# Why does the growth rate in a horizontal reactor fall exponentially, and how fast?

I am modelling GaAs growth from trimethylgallium (TMGa) in H₂ in a horizontal cell 20 mm high. The hot floor consumes the gallium species and the ceiling stays clean. I was told that far downstream the growth rate falls as $\exp[-\lambda_1 Dx/(vh^2)]$ with $\lambda_1=$ 2.43, and that this number is a Sherwood number based on the height. Where does the number come from, where does "far downstream" begin, and what does it mean for a wafer in my cell?

---

## Answer

The exponent is the lowest eigenvalue of a diffusion problem across the channel, and a mass balance makes it equal to the Sherwood number. The seven problems below build this up and then apply it to your cell.

**Premises and conventions.** The floor is $y=0$, the ceiling $y=h$, and the flow runs along $x$ between wide plates. The absorbing floor begins at $x=0$, where the flow is already parabolic and the concentration is uniform, $c=c_0$. The gas has one uniform temperature, and thermal diffusion is left out. Gallium travels as one dilute species with constant diffusion coefficient $D$. The floor takes up every molecule that reaches it, so $c=0$ there. Arsenic is in excess, so each gallium atom delivered adds one formula unit of GaAs. Diffusion along $x$ is dropped, and Problem 6 checks that step.

### Problem 1: The transport equation

*Write the steady balance for $c(x,y)$ in dimensionless form, with $v$ the mean velocity.*

**Solution.** Let $\eta=y/h$. A parabola that vanishes at both plates is $u=A\eta(1-\eta)$. Its mean over the height is $A/6$, so $A=6v$ and

$$u=v\,w(\eta),\qquad w(\eta)=6\eta(1-\eta),\qquad \int_0^1 w\,d\eta=1 .$$

Advection along $x$ balances diffusion along $y$: $u\,\partial_x c=D\,\partial_y^2c$. With the scaled distance

$$\xi=\frac{Dx}{vh^2}$$

this becomes

$$w(\eta)\,\frac{\partial c}{\partial \xi}=\frac{\partial^2 c}{\partial\eta^2},\qquad c(\xi,0)=0,\qquad \left.\frac{\partial c}{\partial\eta}\right|_{\eta=1}=0 .$$

Height, velocity and diffusion coefficient enter the concentration field through $\xi$ and $\eta$ alone.

### Problem 2: The decay constant is a Sherwood number

*Find the solutions whose shape does not change along the channel. Show that their decay constant equals $\mathrm{Sh}=kh/D$, where $k=J/c_m$, $J$ is the flux into the floor and $c_m=\int_0^1 w\,c\,d\eta$ is the flow-weighted mean concentration.*

**Solution.** Insert $c=Y(\eta)e^{-\lambda\xi}$:

$$Y''+\lambda wY=0,\qquad Y(0)=0,\qquad Y'(1)=0. \tag{1}$$

Multiply by $Y$ and integrate by parts. The boundary terms vanish, which leaves

$$\lambda=\frac{\int_0^1 Y'^2\,d\eta}{\int_0^1 wY^2\,d\eta}>0 .$$

Every mode therefore decays. By Sturm–Liouville theory the eigenvalues form a rising sequence $\lambda_1<\lambda_2<\dots$, so the first mode outlives the others.

Now integrate (1) itself from floor to ceiling. Because $Y'(1)=0$,

$$Y'(0)=\lambda\int_0^1 wY\,d\eta. \tag{2}$$

The flux into the floor is $J=(D/h)\,Y'(0)e^{-\lambda\xi}$, and $c_m=e^{-\lambda\xi}\int_0^1 wY\,d\eta$. Hence

$$\mathrm{Sh}=\frac{Jh}{Dc_m}=\frac{Y'(0)}{\int_0^1 wY\,d\eta}=\lambda .$$

For the first mode, $\mathrm{Sh}=\lambda_1$. The reference length is the full height $h$ and the reference concentration is $c_m$.

### Problem 3: An upper bound by hand

*Show that $\lambda_1\le 140/57$.*

**Solution.** The first eigenfunction $Y_1$ has no zero for $0<\eta\le1$. Any smooth $f$ with $f(0)=0$ can therefore be written as $f=Y_1g$. Differentiation gives the identity

$$f'^2=(Y_1Y_1'g^2)'-Y_1Y_1''g^2+Y_1^2g'^2 .$$

Replace $Y_1''$ by $-\lambda_1wY_1$ and integrate. The total derivative contributes nothing: $Y_1'(1)=0$ at the ceiling, and at the floor $Y_1Y_1'g^2=f^2Y_1'/Y_1\to0$. So

$$\int_0^1 f'^2d\eta=\lambda_1\int_0^1 wf^2d\eta+\int_0^1Y_1^2g'^2d\eta\;\ge\;\lambda_1\int_0^1 wf^2d\eta .$$

Choose $f=\eta-\eta^2/2$, which also has zero slope at the ceiling. Then

$$\int_0^1(1-\eta)^2d\eta=\frac13,\qquad \int_0^1 6\eta(1-\eta)\left(\eta-\frac{\eta^2}{2}\right)^2d\eta=\frac{19}{140},$$

and the quotient is $140/57=$ 2.456. The eigenvalue cannot exceed this.

### Problem 4: The eigenvalue itself

*Solve (1) and find its two lowest eigenvalues.*

**Solution.** Centre the coordinate with $s=2\eta-1$, so the floor is $s=-1$ and the ceiling $s=1$. Since $w=\tfrac32(1-s^2)$ and $d^2/d\eta^2=4\,d^2/ds^2$,

$$\frac{d^2Y}{ds^2}+b^2(1-s^2)Y=0,\qquad b^2=\frac{3\lambda}{8}.$$

With Kummer's function $M(a,q,z)={}_1F_1(a;q;z)$, an even and an odd solution are

$$E(s)=e^{-bs^2/2}M\!\left(\tfrac{1-b}{4},\tfrac12,bs^2\right),\qquad
O(s)=s\,e^{-bs^2/2}M\!\left(\tfrac{3-b}{4},\tfrac32,bs^2\right).$$

The combination

$$Y(s)=O(1)E(s)+E(1)O(s)$$

vanishes at $s=-1$ by parity. Zero slope at the ceiling then requires

$$\left.\frac{d}{ds}\bigl[E(s)O(s)\bigr]\right|_{s=1}=0 .$$

The two smallest positive roots are $b_1=$ 0.95467 and $b_2=$ 2.9743. From $\lambda=8b^2/3$,

- $\lambda_1=$ 2.4304,
- $\lambda_2=$ 23.591.

The first value respects the bound of Problem 3. As a separate check, a Rayleigh–Ritz calculation with the twenty functions $\sin[(i+\tfrac12)\pi\eta]$, $i=0,\dots,19$, gives 2.4304 and 23.591 for the two lowest eigenvalues.

A uniform velocity, $w=1$, would give $Y=\sin(\pi\eta/2)$ and $\lambda=\pi^2/4=$ 2.467. The parabolic profile lowers the decay constant by 1.5 percent.

### Problem 5: Where "far downstream" begins

*Expand the inlet condition $c=c_0$ in the modes. Find the growth rate and bound the error of keeping the first term.*

**Solution.** The modes are orthogonal with weight $w$, so the coefficient of $Y_n$ is $c_0\int wY_n\,d\eta/\int wY_n^2\,d\eta$. Define

$$B_n=\frac{\left(\int_0^1wY_n\,d\eta\right)^2}{\int_0^1wY_n^2\,d\eta}.$$

The mean concentration, and with (2) the floor flux, are

$$\frac{c_m}{c_0}=\sum_n B_ne^{-\lambda_n\xi},\qquad J=\frac{Dc_0}{h}\sum_n\lambda_nB_ne^{-\lambda_n\xi}.$$

If $\Omega$ is the crystal volume per formula unit and $J$ counts molecules, the growth rate is $G=\Omega J$. Keeping the first term gives

$$\boxed{G\simeq\frac{\Omega Dc_0}{h}\,\lambda_1B_1\exp\!\left(-\lambda_1\frac{Dx}{vh^2}\right)}$$

The eigenfunction of Problem 4 gives $B_1=$ 0.896.

For the error, note that every $B_n$ is positive. Parseval's relation for the constant function 1 gives $\sum_nB_n=1$, so the higher modes share the weight $1-B_1$. At fixed $\xi$, the function $\lambda e^{-\lambda\xi}$ falls with $\lambda$ once $\lambda>1/\xi$. For $\xi\ge1/\lambda_2$ no higher mode can then contribute more per unit weight than the second. The fractional excess $r$ of the full growth rate over the first term obeys

$$0<r\le\frac{(1-B_1)\lambda_2}{B_1\lambda_1}\,e^{-(\lambda_2-\lambda_1)\xi}. \tag{3}$$

The bound drops to 1 percent at $\xi=$ 0.223, which satisfies $\xi\ge1/\lambda_2$. "Far downstream" at this tolerance means any larger $\xi$.

Compared with the first mode alone, the sum of the first two modes gives a higher growth rate near the inlet, and the two curves are almost indistinguishable by the threshold $\xi=$ 0.223, marked by the vertical line. The plot shows the scaled growth rate $Gh/(\Omega Dc_0)$ on a logarithmic axis, where the exponential law is a straight line; the third and higher modes are left out.

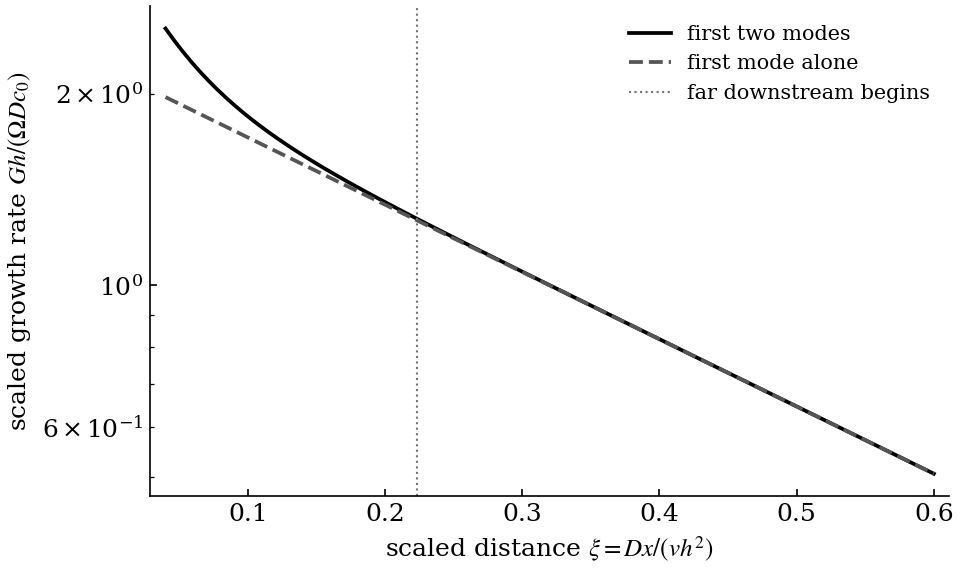

### Problem 6: GaAs from TMGa in your cell

*Take $h=$ 20 mm and $v=$ 20 cm/s, with an assumed $D=$ 3 cm²/s for the gallium species in hot H₂. A wafer occupies $x_1=$ 100 mm to $x_2=$ 150 mm. Find the decay length, the growth-rate ratio across the wafer and the gallium left in the gas at its rear edge.*

**Solution.** The growth rate falls by a factor $e$ over

$$L=\frac{vh^2}{\lambda_1D},$$

which is 110 mm.

**Is the wafer far enough downstream?** The 1 percent criterion is met from $x=$ 59.6 mm onward, and the front edge lies beyond that. At this edge, (3) limits the higher modes to 0.041 percent of the first-mode growth rate.

**Growth-rate ratio.** Across the wafer,

$$\frac{G(x_2)}{G(x_1)}=e^{-(x_2-x_1)/L},$$

which equals 0.634. The layer at the rear edge is thinner by 36.6 percent.

**Gallium left.** The flow carries $vhc_m$ per unit width. At $x_2$ the fraction still in the gas is $B_1e^{-x_2/L}=$ 0.228, and the rest has been deposited upstream of that point.

**Axial diffusion.** On the first mode, integrate the dropped term $D\,\partial_x^2c$ and the retained term $u\,\partial_xc$ over the height. The ratio of their magnitudes is

$$\frac{D}{vL}\,\frac{\int_0^1Y_1\,d\eta}{\int_0^1wY_1\,d\eta},$$

or 1.3 percent here.

These lengths belong to the model with its assumed $D$. Both $L$ and the entry distance scale as $vh^2/D$. Doubling $v$ at fixed $D$ doubles the decay length, but it also doubles the distance needed to reach the exponential regime.

### Problem 7: Reading $D$ from the layer thickness

*In another run in the same cell, at the same $v$, $D$ is unknown. Made-up readings of the GaAs thickness are 2.0 µm at $x_1$ and 1.2 µm at $x_2$. What effective $D$ follows?*

**Solution.** Both points grow for the same time, so the thickness ratio equals the growth-rate ratio. Solving the exponential law for $D$ gives

$$D=\frac{vh^2}{\lambda_1(x_2-x_1)}\ln\frac{t_1}{t_2},$$

which is 3.36 cm²/s. The inlet concentration, the growth time and $\Omega$ cancel.

The result must agree with the regime it assumed. With this $D$, the front reading lies at $\xi=$ 0.420, above the threshold 0.223 of Problem 5, so the first-mode law applies there to within 1 percent.

Differentiation shows how reading errors spread. With $\rho=t_1/t_2$,

$$\frac{dD}{D}=\frac{1}{\ln\rho}\,\frac{d\rho}{\rho}.$$

For these readings, a small relative error in the thickness ratio is multiplied by 1.96 in $D$. A wider spacing of the two points raises $\ln\rho$ and reduces this factor.